# The Darwin Lagrangian and Hamiltonian for two moving charges

The force on a charge at time $t$ depends on the motion of a second charge at an earlier time. We show that, through order $1/c^2$, the motion of the pair nevertheless follows from a Lagrangian that contains the positions and velocities at a single time. We then transform this Lagrangian into a Hamiltonian, solve for its circular orbits, and evaluate its terms for an electron and a proton on a Bohr orbit.

## 1. Premises and conventions

We use SI units and work in one inertial frame. The particles $a=1,2$ have masses $m_a$, signed charges $q_a$, positions $\mathbf r_a$ and velocities $\mathbf v_a=\dot{\mathbf r}_a$. We write

$$
\mathbf r=\mathbf r_1-\mathbf r_2,\qquad r=|\mathbf r|,\qquad \mathbf n=\frac{\mathbf r}{r},\qquad \kappa=\frac{q_1q_2}{4\pi\varepsilon_0}. \tag{1}
$$

The Coulomb energy is $\kappa/r$, with $\kappa<0$ for attraction. The Lagrangian and Hamiltonian below take their Gaussian form on setting $\kappa=q_1q_2$. The derivation rests on three premises.

**Premise 1.** The particles are classical point charges without spin, moving in vacuum. The fields obey Maxwell's equations and are given by $\mathbf E=-\nabla\phi-\partial_t\mathbf A$ and $\mathbf B=\nabla\times\mathbf A$. In given potentials, particle $a$ has the Lagrangian

$$
L_a=-m_ac^2\sqrt{1-v_a^2/c^2}-q_a\phi(\mathbf r_a,t)+q_a\mathbf v_a\cdot\mathbf A(\mathbf r_a,t), \tag{2}
$$

whose Euler–Lagrange equation is the Lorentz force law.

**Premise 2.** The field acting on each particle is the retarded field of the other, and no field is incident from outside. The action of a particle's own field on it is represented by its mass, and any further self-force is left out.

**Premise 3.** The trajectories are smooth and change on a time scale $T$. There is a number $\epsilon\ll1$ such that

$$
\frac{v_a}{c}\lesssim\epsilon,\qquad \frac{r}{cT}\lesssim\epsilon,\qquad \frac{|\kappa|}{m_ac^2r}\lesssim\epsilon^2. \tag{3}
$$

The second condition says that the motion changes little while light crosses the pair. The third says that the Coulomb energy is small compared with each rest energy.

We count orders by expanding in $1/c$ at fixed masses, charges and $\varepsilon_0$, so that $\mu_0=1/(\varepsilon_0c^2)$ is of second order. Terms through $1/c^2$ are kept.

We shall also use the freedom of gauge. The substitution

$$
\phi\to\phi-\partial_t\chi,\qquad \mathbf A\to\mathbf A+\nabla\chi \tag{4}
$$

leaves $\mathbf E$ and $\mathbf B$ unchanged. It adds $q_a(\partial_t\chi+\mathbf v_a\cdot\nabla\chi)=q_a\,d\chi/dt$ to Eq. (2), and a total time derivative does not alter the equations of motion.

## 2. Expansion of the retarded potentials

Consider a source charge $q$ at $\mathbf s(t)$, with velocity $\mathbf u=\dot{\mathbf s}$. Its charge density is $\rho=q\,\delta(\mathbf x-\mathbf s)$ and its current density is $\mathbf j=\rho\mathbf u$. For a field point $\mathbf x$ define

$$
\mathbf R=\mathbf x-\mathbf s(t),\qquad R=|\mathbf R|,\qquad \mathbf N=\mathbf R/R,
$$

all at the present time $t$. The retarded solutions of Maxwell's equations in the Lorenz gauge, marked by the subscript L, are

$$
\phi_{\rm L}=\frac{1}{4\pi\varepsilon_0}\int\frac{\rho(\mathbf x',t')}{|\mathbf x-\mathbf x'|}\,d^3x',\qquad
\mathbf A_{\rm L}=\frac{1}{4\pi\varepsilon_0c^2}\int\frac{\mathbf j(\mathbf x',t')}{|\mathbf x-\mathbf x'|}\,d^3x', \tag{5}
$$

where $t'=t-|\mathbf x-\mathbf x'|/c$.

By Premise 3 the delay is short compared with $T$ at distances of order $r$, so we expand the sources in powers of it. The term of order $k$ in the Taylor expansion of $\rho$ is $(-|\mathbf x-\mathbf x'|/c)^k\,\partial_t^k\rho/k!$. Since $\mathbf x$ and $\mathbf x'$ do not depend on time, the derivatives can be taken outside the integral. The delta function then sets $\mathbf x'=\mathbf s(t)$, and the term of order $k$ in $\phi_{\rm L}$ is

$$
\frac{q}{4\pi\varepsilon_0}\,\frac{(-1)^k}{k!\,c^k}\,\partial_t^k R^{k-1}.
$$

The term $k=0$ is the Coulomb potential. The term $k=1$ is the time derivative of a constant and vanishes, so there is no correction of order $1/c$. Keeping $k=2$ gives

$$
\phi_{\rm L}=\frac{q}{4\pi\varepsilon_0}\left[\frac1R+\frac{1}{2c^2}\,\partial_t^2R\right]+O(c^{-3}). \tag{6}
$$

The vector potential already carries a factor $1/c^2$, so its term $k=0$ suffices:

$$
\mathbf A_{\rm L}=\frac{q}{4\pi\varepsilon_0c^2}\,\frac{\mathbf u}{R}+O(c^{-3}). \tag{7}
$$

In the rest of the derivation, potentials and fields are understood to be truncated after order $1/c^2$.

## 3. Passage to the Coulomb gauge

The correction in Eq. (6) contains $\partial_t^2R$ and hence the acceleration of the source. Because it is a time derivative, it can be removed by Eq. (4) with

$$
\chi=\frac{q}{8\pi\varepsilon_0c^2}\,\partial_tR. \tag{8}
$$

The new scalar potential is the instantaneous Coulomb potential,

$$
\phi=\frac{q}{4\pi\varepsilon_0R}. \tag{9}
$$

To find the new vector potential we need the derivatives of $R$ and $\mathbf N$. Differentiating $R^2=\mathbf R\cdot\mathbf R$ and $\mathbf N=\mathbf R/R$, with $\partial_t\mathbf R=-\mathbf u$, gives

$$
\nabla R=\mathbf N,\qquad \partial_tR=-\mathbf N\cdot\mathbf u,\qquad
\nabla(\mathbf N\cdot\mathbf u)=-\partial_t\mathbf N=\frac{\mathbf u-\mathbf N(\mathbf N\cdot\mathbf u)}{R}. \tag{10}
$$

It follows that

$$
\mathbf A=\mathbf A_{\rm L}+\nabla\chi
=\frac{q}{4\pi\varepsilon_0c^2}\left[\frac{\mathbf u}{R}-\frac12\nabla(\mathbf u\cdot\nabla R)\right], \tag{11}
$$

and, on inserting the last of Eqs. (10),

$$
\mathbf A=\frac{q}{4\pi\varepsilon_0c^2}\,\frac{\mathbf u+\mathbf N(\mathbf N\cdot\mathbf u)}{2R}. \tag{12}
$$

The gauge is identified by taking the divergence of Eq. (11). Since $\nabla^2R=\nabla\cdot\mathbf N=2/R$, the divergence of the bracket is

$$
\mathbf u\cdot\nabla\frac1R-\frac12\,\mathbf u\cdot\nabla\frac2R=0 .
$$

Thus $\nabla\cdot\mathbf A=0$, and Eqs. (9) and (12) are the potentials in the Coulomb gauge through order $1/c^2$. They depend on the present position and velocity of the source and contain no acceleration.

The fields follow by differentiation. Applying Eqs. (10) to the factors of Eq. (12), we find that the two terms proportional to $\mathbf u(\mathbf N\cdot\mathbf u)$ cancel, which leaves

$$
\partial_t\,\frac{\mathbf u+\mathbf N(\mathbf N\cdot\mathbf u)}{R}
=\frac{\dot{\mathbf u}+\mathbf N(\mathbf N\cdot\dot{\mathbf u})}{R}
+\frac{3(\mathbf N\cdot\mathbf u)^2-u^2}{R^2}\,\mathbf N .
$$

The gradient term of Eq. (11) has no curl. The fields are therefore

$$
\mathbf E=\frac{q}{4\pi\varepsilon_0}\left\{\frac{\mathbf N}{R^2}\left[1+\frac{u^2-3(\mathbf N\cdot\mathbf u)^2}{2c^2}\right]
-\frac{\dot{\mathbf u}+\mathbf N(\mathbf N\cdot\dot{\mathbf u})}{2c^2R}\right\}, \tag{13}
$$

$$
\mathbf B=\frac{q}{4\pi\varepsilon_0c^2}\,\frac{\mathbf u\times\mathbf N}{R^2}. \tag{14}
$$

## 4. The Darwin Lagrangian

Take particle 2 as the source and evaluate its potentials at particle 1, so that $q=q_2$, $\mathbf u=\mathbf v_2$, $R=r$ and $\mathbf N=\mathbf n$. The coupling $-q_1\phi+q_1\mathbf v_1\cdot\mathbf A$ in Eq. (2) becomes

$$
\boxed{\,L_{\rm int}=-\frac{\kappa}{r}+\frac{\kappa}{2c^2r}\Big[\mathbf v_1\cdot\mathbf v_2+(\mathbf v_1\cdot\mathbf n)(\mathbf v_2\cdot\mathbf n)\Big].\,} \tag{15}
$$

Exchanging the labels reverses $\mathbf n$. Since $\mathbf n$ occurs twice in its term, Eq. (15) is unchanged, and the coupling of particle 2 to the potentials of particle 1 is the same function.

This symmetry allows one Lagrangian to serve both particles. Add the two free-particle terms and include $L_{\rm int}$ once. In the variation of the action with respect to $\mathbf r_1(t)$, the path $\mathbf r_2(t)$ is held fixed. The free term of particle 2 then does not contribute, and the remainder is Eq. (2) for particle 1 in the potentials of particle 2. The same argument holds with the labels exchanged, so the sum yields both equations of motion.

The free terms must be expanded to the same order as the interaction:

$$
-mc^2\sqrt{1-v^2/c^2}=-mc^2+\frac12mv^2+\frac{mv^4}{8c^2}+O(c^{-4}).
$$

We drop the constant rest energies and introduce the symmetric matrix $\mathsf D$ defined by $\mathsf D\mathbf w=\mathbf w+\mathbf n(\mathbf n\cdot\mathbf w)$. Its eigenvalue is 2 along $\mathbf n$ and 1 in the two perpendicular directions. The **Darwin Lagrangian** is then

$$
L=L^{(0)}+\frac{1}{c^2}L^{(2)}, \tag{16}
$$

$$
L^{(0)}=\sum_a\frac12m_av_a^2-\frac{\kappa}{r},\qquad
L^{(2)}=\sum_a\frac18m_av_a^4+\frac{\kappa}{2r}\,\mathbf v_1\cdot\mathsf D\mathbf v_2 .
$$

We call the velocity-dependent part of Eq. (15) the Darwin interaction. The two terms of Eq. (11) divide it into

$$
\frac{\kappa}{2c^2r}\,\mathbf v_1\cdot\mathsf D\mathbf v_2
=\frac{\kappa}{c^2r}\,\mathbf v_1\cdot\mathbf v_2
-\frac{\kappa}{2c^2r}\Big[\mathbf v_1\cdot\mathbf v_2-(\mathbf v_1\cdot\mathbf n)(\mathbf v_2\cdot\mathbf n)\Big]. \tag{17}
$$

The first term comes from $\mathbf A_{\rm L}$ and is the unretarded magnetic coupling of the two currents. The second comes from $\nabla\chi$ and so represents the retardation of the scalar potential in Eq. (6). When both velocities are perpendicular to $\mathbf n$, the retardation term cancels half of the magnetic term.

## 5. The Legendre transformation

### Canonical momenta

Differentiating Eq. (16) with respect to $\mathbf v_1$ gives

$$
\mathbf p_1=m_1\mathbf v_1+\frac{m_1v_1^2}{2c^2}\,\mathbf v_1+\frac{\kappa}{2c^2r}\,\mathsf D\mathbf v_2, \tag{18}
$$

and $\mathbf p_2$ follows by exchange of labels. The last term is $q_1\mathbf A(\mathbf r_1)$, so the momentum of each particle depends on the velocity of the other.

The Legendre transformation requires that these relations can be solved for the velocities. To establish this, replace $\mathbf v_a$ by $\mathbf v_a+\lambda\mathbf w_a$ with arbitrary vectors $\mathbf w_a$, and differentiate $L$ twice at $\lambda=0$:

$$
\frac{d^2L}{d\lambda^2}=\sum_am_a\left[w_a^2+\frac{v_a^2w_a^2+2(\mathbf v_a\cdot\mathbf w_a)^2}{2c^2}\right]
+\frac{\kappa}{c^2r}\,\mathbf w_1\cdot\mathsf D\mathbf w_2 .
$$

The fraction inside the bracket is non-negative, and the eigenvalues of $\mathsf D$ imply $|\mathbf w_1\cdot\mathsf D\mathbf w_2|\le2w_1w_2$. Hence

$$
\frac{d^2L}{d\lambda^2}\ge m_1w_1^2+m_2w_2^2-\frac{2|\kappa|}{c^2r}\,w_1w_2 .
$$

The right side is a positive definite quadratic form when

$$
\frac{|\kappa|}{\sqrt{m_1m_2}\,c^2r}<1. \tag{19}
$$

The left side of Eq. (19) is the geometric mean of the two ratios $|\kappa|/(m_ac^2r)$, which Premise 3 makes small. The Lagrangian is therefore strictly convex in the velocities, and the momenta determine the velocities uniquely.

At lowest order $\mathbf v_a=\mathbf p_a/m_a$. Using this in the terms of Eq. (18) that already carry $1/c^2$, we obtain

$$
\mathbf v_1=\frac{\mathbf p_1}{m_1}-\frac{p_1^2\,\mathbf p_1}{2m_1^3c^2}-\frac{\kappa\,\mathsf D\mathbf p_2}{2m_1m_2c^2r}+O(c^{-4}). \tag{20}
$$

### The Hamiltonian

The Hamiltonian is $H=\sum_a\mathbf p_a\cdot\mathbf v_a-L$, expressed in positions and momenta. For each particle, completing the square gives

$$
\mathbf p_a\cdot\mathbf v_a-\frac12m_av_a^2=\frac{p_a^2}{2m_a}-\frac{(\mathbf p_a-m_a\mathbf v_a)^2}{2m_a}.
$$

With Eq. (16) this leads to

$$
H=\sum_a\frac{p_a^2}{2m_a}+\frac{\kappa}{r}-\frac{1}{c^2}L^{(2)}(\mathbf r,\mathbf v_1,\mathbf v_2)
-\sum_a\frac{(\mathbf p_a-m_a\mathbf v_a)^2}{2m_a}. \tag{21}
$$

By Eq. (18), $\mathbf p_a-m_a\mathbf v_a$ is of order $1/c^2$, so the last sum is of order $1/c^4$. By Eq. (20), replacing $\mathbf v_a$ with $\mathbf p_a/m_a$ in $L^{(2)}/c^2$ also changes $H$ at order $1/c^4$. Through order $1/c^2$, the correction to the Hamiltonian is thus the negative of the correction to the Lagrangian, evaluated at $\mathbf v_a=\mathbf p_a/m_a$. The result is the **Darwin Hamiltonian**

$$
H=\sum_a\left(\frac{p_a^2}{2m_a}-\frac{p_a^4}{8m_a^3c^2}\right)+H_{\rm int}, \tag{22}
$$

$$
\boxed{\,H_{\rm int}=\frac{\kappa}{r}-\frac{\kappa}{2m_1m_2c^2r}\Big[\mathbf p_1\cdot\mathbf p_2+(\mathbf p_1\cdot\mathbf n)(\mathbf p_2\cdot\mathbf n)\Big].\,} \tag{23}
$$

Hamilton's equation $\mathbf v_1=\partial H/\partial\mathbf p_1$ reproduces Eq. (20). Equations (22) and (23) hold through order $1/c^2$ under Premises 1 to 3, with $\mathbf p_a$ the canonical momenta of the Coulomb-gauge Lagrangian.

The Hamiltonian is a function on the twelve-dimensional phase space of the two particles, with no field degrees of freedom left. Premise 2 excluded an independent incident field, and the expansion in the delay expressed the remaining field through particle variables at a single time.

### The energy in terms of velocities

The same conserved energy can be written with velocities. By Euler's theorem on homogeneous functions, a term of $L$ of degree $k$ in the velocities enters $\sum_a\mathbf v_a\cdot\partial L/\partial\mathbf v_a-L$ multiplied by $k-1$. Therefore

$$
E=\sum_a\left(\frac12m_av_a^2+\frac{3m_av_a^4}{8c^2}\right)+\frac{\kappa}{r}+\frac{\kappa}{2c^2r}\,\mathbf v_1\cdot\mathsf D\mathbf v_2 . \tag{24}
$$

The Darwin interaction has opposite signs in Eqs. (23) and (24). The two forms agree because inserting Eq. (18) into $\sum_ap_a^2/2m_a$ produces the cross term $\kappa\,\mathbf v_1\cdot\mathsf D\mathbf v_2/(c^2r)$. This is twice the last term of Eq. (24), and it converts the coefficient $-1/2$ into $+1/2$.

### More than two charges

Maxwell's equations are linear, so the potentials acting on one of several charges are sums of Eqs. (9) and (12) over the others. If the premises hold for every pair, the argument of Section 4 gives a Lagrangian with one term (15) for each pair. The completion of the square in Eq. (21) does not depend on the number of particles, but the last term of Eq. (18) becomes a sum over the other charges. We therefore require in addition that $\sum_{b\ne a}|\kappa_{ab}|/(m_ac^2r_{ab})\lesssim\epsilon^2$ for every particle $a$, where $\kappa_{ab}$ and $r_{ab}$ are defined for each pair as in Eq. (1). Since the eigenvalues of $\mathsf D$ are at most 2, this keeps $|\mathbf p_a-m_a\mathbf v_a|\lesssim\epsilon^3m_ac$, as for two charges. Under this condition the Hamiltonian through order $1/c^2$ consists of the one-particle terms of Eq. (22) and one term (23) for each pair of charges.

## 6. Relative motion at zero total momentum

Define the total mass, the reduced mass and a dimensionless mass parameter by

$$
M=m_1+m_2,\qquad \mu=\frac{m_1m_2}{M},\qquad \eta=\frac{\mu}{M}.
$$

The coordinates $\mathbf r$ and $\mathbf X=(m_1\mathbf r_1+m_2\mathbf r_2)/M$ have the conjugate momenta $\mathbf p=(m_2\mathbf p_1-m_1\mathbf p_2)/M$ and $\mathbf P=\mathbf p_1+\mathbf p_2$. Since $H$ does not depend on $\mathbf X$, the total momentum $\mathbf P$ is conserved. We choose $\mathbf P=0$, so that $\mathbf p_1=-\mathbf p_2=\mathbf p$.

The fractions $m_1/M$ and $m_2/M$ have sum 1 and product $\eta$. The sum of their squares is then $1-2\eta$ and the sum of their cubes is $1-3\eta$, from which

$$
\frac{1}{m_1^3}+\frac{1}{m_2^3}=\frac{1-3\eta}{\mu^3},\qquad \frac{1}{m_1m_2}=\frac{\eta}{\mu^2}.
$$

With the radial momentum $p_r=\mathbf p\cdot\mathbf n$, Eqs. (22) and (23) become

$$
H=\frac{p^2}{2\mu}+\frac{\kappa}{r}-\frac{(1-3\eta)\,p^4}{8\mu^3c^2}+\frac{\eta\,\kappa}{2\mu^2c^2r}\left(p^2+p_r^2\right). \tag{25}
$$

The last term is the Darwin interaction. It has the sign of $\kappa$, and it vanishes when one mass tends to infinity with the other fixed, since then $\eta\to0$.

Equation (25) is invariant under rotations, so $\mathbf J=\mathbf r\times\mathbf p$ is conserved. The motion lies in the plane perpendicular to $\mathbf J$, where $p^2=p_r^2+J^2/r^2$.

## 7. Circular orbits

### Radius, energy and frequency

Let the charges attract, and write $\kappa=-K$ with $K>0$. Because $H$ is even in $p_r$, the radial velocity $\partial H/\partial p_r$ vanishes at $p_r=0$. A circular orbit requires in addition that $\dot p_r=-\partial H/\partial r$ vanish. Introduce

$$
r_0=\frac{J^2}{\mu K},\qquad \beta=\frac{K}{Jc},\qquad \xi=\frac{r}{r_0}. \tag{26}
$$

At $p_r=0$, Eq. (25) reads

$$
\frac{H}{\mu c^2\beta^2}=\frac{1}{2\xi^2}-\frac1\xi-\beta^2\left[\frac{1-3\eta}{8\xi^4}+\frac{\eta}{2\xi^3}\right]. \tag{27}
$$

Setting the derivative with respect to $\xi$ to zero and multiplying by $\xi^3$ gives

$$
\xi-1+\beta^2\left[\frac{1-3\eta}{2\xi^2}+\frac{3\eta}{2\xi}\right]=0 .
$$

At lowest order $\xi=1$. The orbit then has radius $r_0$ and relative speed $J/(\mu r_0)=\beta c$, so Premise 3 requires $\beta\ll1$. At the next order we may put $\xi=1$ in the bracket, where the terms in $\eta$ cancel:

$$
r=r_0\left(1-\frac{\beta^2}{2}\right). \tag{28}
$$

The first two terms of Eq. (27) are stationary at $\xi=1$, so this change of radius does not affect the energy at order $1/c^2$. Evaluating Eq. (27) at $\xi=1$ gives $E=E_0+E_{\rm kin}+E_{\rm D}$, where the nonrelativistic energy, the quartic kinetic correction and the Darwin interaction contribute

$$
E_0=-\frac12\mu c^2\beta^2,\qquad
E_{\rm kin}=-\frac{1-3\eta}{8}\,\mu c^2\beta^4,\qquad
E_{\rm D}=-\frac{\eta}{2}\,\mu c^2\beta^4. \tag{29}
$$

Their sum, written as a function of the angular momentum, is

$$
E(J)=-\frac{\mu K^2}{2J^2}-\frac{(1+\eta)\,\mu K^4}{8c^2J^4}. \tag{30}
$$

The angular frequency is $\omega=\partial H/\partial J$. On a circular orbit $\partial H/\partial r=0$, so this equals the total derivative $dE/dJ$:

$$
\omega=\omega_0\left[1+\frac{1+\eta}{2}\,\beta^2\right],\qquad \omega_0=\frac{\mu K^2}{J^3}. \tag{31}
$$

Since $\mu\omega_0^2r_0^3=K$, Eqs. (28) and (31) combine into a relation between frequency and separation,

$$
\mu\,\omega^2r^3=K\left[1-\frac{1-2\eta}{2}\,\beta^2\right]. \tag{32}
$$

### The same relation from the Lorentz force

Equation (32) can also be obtained from the fields (13) and (14), without the Legendre transformation. On the circular orbit the particles lie on opposite sides of a fixed centre, at $\mathbf r_1=b_1\mathbf n$ and $\mathbf r_2=-b_2\mathbf n$, with $b_1+b_2=r$. Both velocities are perpendicular to $\mathbf n$, and

$$
v_2^2=\omega^2b_2^2,\qquad \dot{\mathbf v}_2=\omega^2b_2\,\mathbf n,\qquad
\mathbf v_1\times(\mathbf v_2\times\mathbf n)=\omega^2b_1b_2\,\mathbf n .
$$

The force $q_1(\mathbf E+\mathbf v_1\times\mathbf B)$ on particle 1 is therefore

$$
\mathbf F_1=-\frac{K\mathbf n}{r^2}\left[1+\frac{\omega^2}{c^2}\left(\frac{b_2^2}{2}-b_2r+b_1b_2\right)\right]
=-\frac{K\mathbf n}{r^2}\left[1-\frac{\omega^2b_2^2}{2c^2}\right].
$$

It must equal the rate of change of the relativistic mechanical momentum, which is $-m_1\omega^2b_1(1+\omega^2b_1^2/2c^2)\,\mathbf n$ to this order. Dividing by the factor in parentheses gives

$$
m_1\omega^2b_1=\frac{K}{r^2}\left[1-\frac{\omega^2(b_1^2+b_2^2)}{2c^2}\right]. \tag{33}
$$

The right side is symmetric in the labels, so $m_1b_1=m_2b_2=\mu r$ and $b_1^2+b_2^2=(1-2\eta)r^2$. In the correction term we may set $\omega r=\beta c$. Equation (33) then becomes Eq. (32), in agreement with the Hamiltonian.

## 8. An electron and a proton on the first Bohr orbit

Let particle 1 be an electron and particle 2 a proton, both treated as spinless classical point charges, so that $K=e^2/(4\pi\varepsilon_0)$. We select the circular orbit by Bohr's condition $J=\hbar$, imposed on the canonical angular momentum as an additional premise. The numbers below belong to this classical model. By Eq. (26), $\beta$ is then the fine-structure constant $\alpha=K/(\hbar c)$.

The electron and proton masses give $\mu/m_e$ = 0.999456 and $\eta$ = 5.440 × 10⁻⁴. The nonrelativistic orbit has the radius $r_0$ = 0.05295 nm and the angular frequency $\omega_0$ = 4.132 × 10¹⁶ s⁻¹.

The conditions (3) can now be checked with $T=1/\omega_0$. The electron has $v_1/c$ = 0.007293 and the proton has $v_2/c$ = 3.97 × 10⁻⁶. The delay parameter is $\omega_0r_0/c=\beta$ = 0.007297. The ratio $K/(m_ac^2r_0)$ is 5.32 × 10⁻⁵ for the electron and 2.90 × 10⁻⁸ for the proton. Premise 3 thus holds with $\epsilon=\alpha$, and so does the inequality (19).

Equations (17) and (29) give the following contributions to the energy, measured from the sum of the rest energies.

| Contribution | Formula | Value in eV |
|---|---|---|
| Nonrelativistic energy $E_0$ | $-\mu c^2\alpha^2/2$ | −13.5983 |
| Quartic kinetic term $E_{\rm kin}$ | $-(1-3\eta)\mu c^2\alpha^4/8$ | −1.807 × 10⁻⁴ |
| Magnetic part of $E_{\rm D}$ | $-\eta\mu c^2\alpha^4$ | −7.88 × 10⁻⁷ |
| Retardation part of $E_{\rm D}$ | $+\eta\mu c^2\alpha^4/2$ | 3.94 × 10⁻⁷ |
| Darwin interaction $E_{\rm D}$ | $-\eta\mu c^2\alpha^4/2$ | −3.94 × 10⁻⁷ |
| Total correction $E_{\rm kin}+E_{\rm D}$ | $-(1+\eta)\mu c^2\alpha^4/8$ | −1.811 × 10⁻⁴ |

By Eqs. (28) and (31), the terms of order $1/c^2$ together reduce the separation by 1.41 × 10⁻¹⁵ m and raise the frequency by the fraction 2.66 × 10⁻⁵.

The charges are opposite and so are their velocities, which makes the two currents parallel. The Darwin interaction is then positive in the Lagrangian and negative in the Hamiltonian, and it increases the binding at fixed $J$. Its ratio to the quartic kinetic term is $4\eta/(1-3\eta)$ = 0.00218, which is small because the interaction is proportional to the velocity of the proton.

The mass parameter $\eta$ runs from 0 for one infinitely heavy partner to $1/4$ for equal masses, and the figure shows the two corrections of Eq. (29) and their sum over this range, in units of $\mu c^2\beta^4$. With increasing $\eta$ the quartic kinetic term shrinks in magnitude while the Darwin interaction grows, and the two are equal at $\eta=1/7$. The electron and proton lie at the far left, at $\eta$ = 5.440 × 10⁻⁴, where the Darwin interaction is only a small part of the sum.

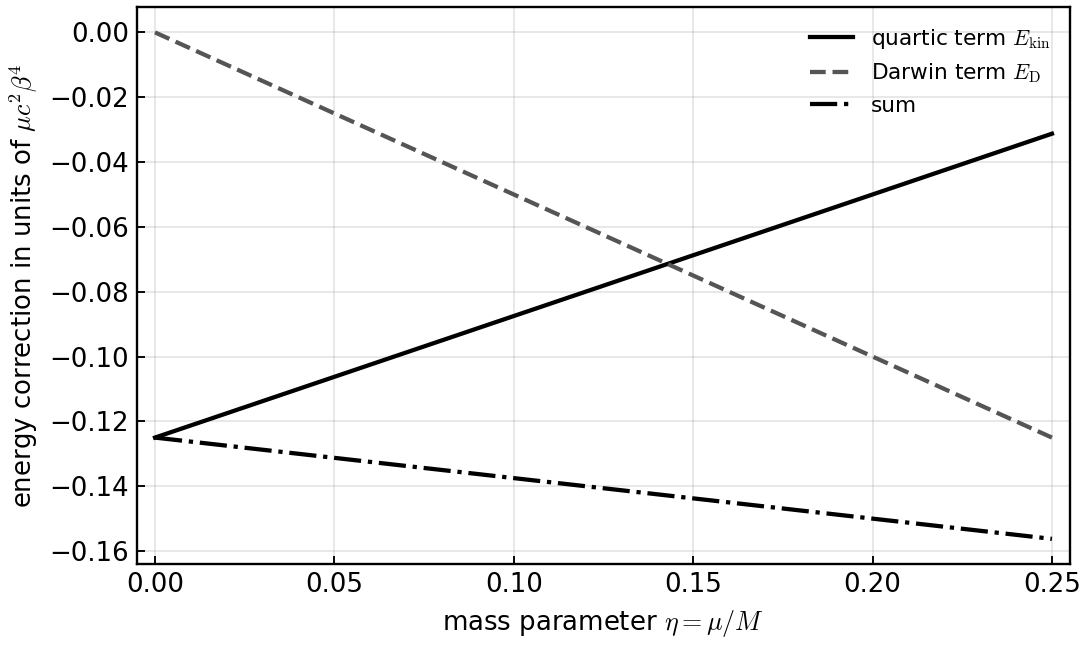

The Darwin interaction nevertheless fixes the sign with which the correction depends on $\eta$ at a given reduced mass. In units of $\mu c^2\alpha^4$, the kinetic term contributes $+3\eta/8$ to this dependence, or 2.95 × 10⁻⁷ eV, and the Darwin interaction contributes $-\eta/2$. Their sum is $-\eta\mu c^2\alpha^4/8$, which lowers the energy of the orbit by 9.85 × 10⁻⁸ eV.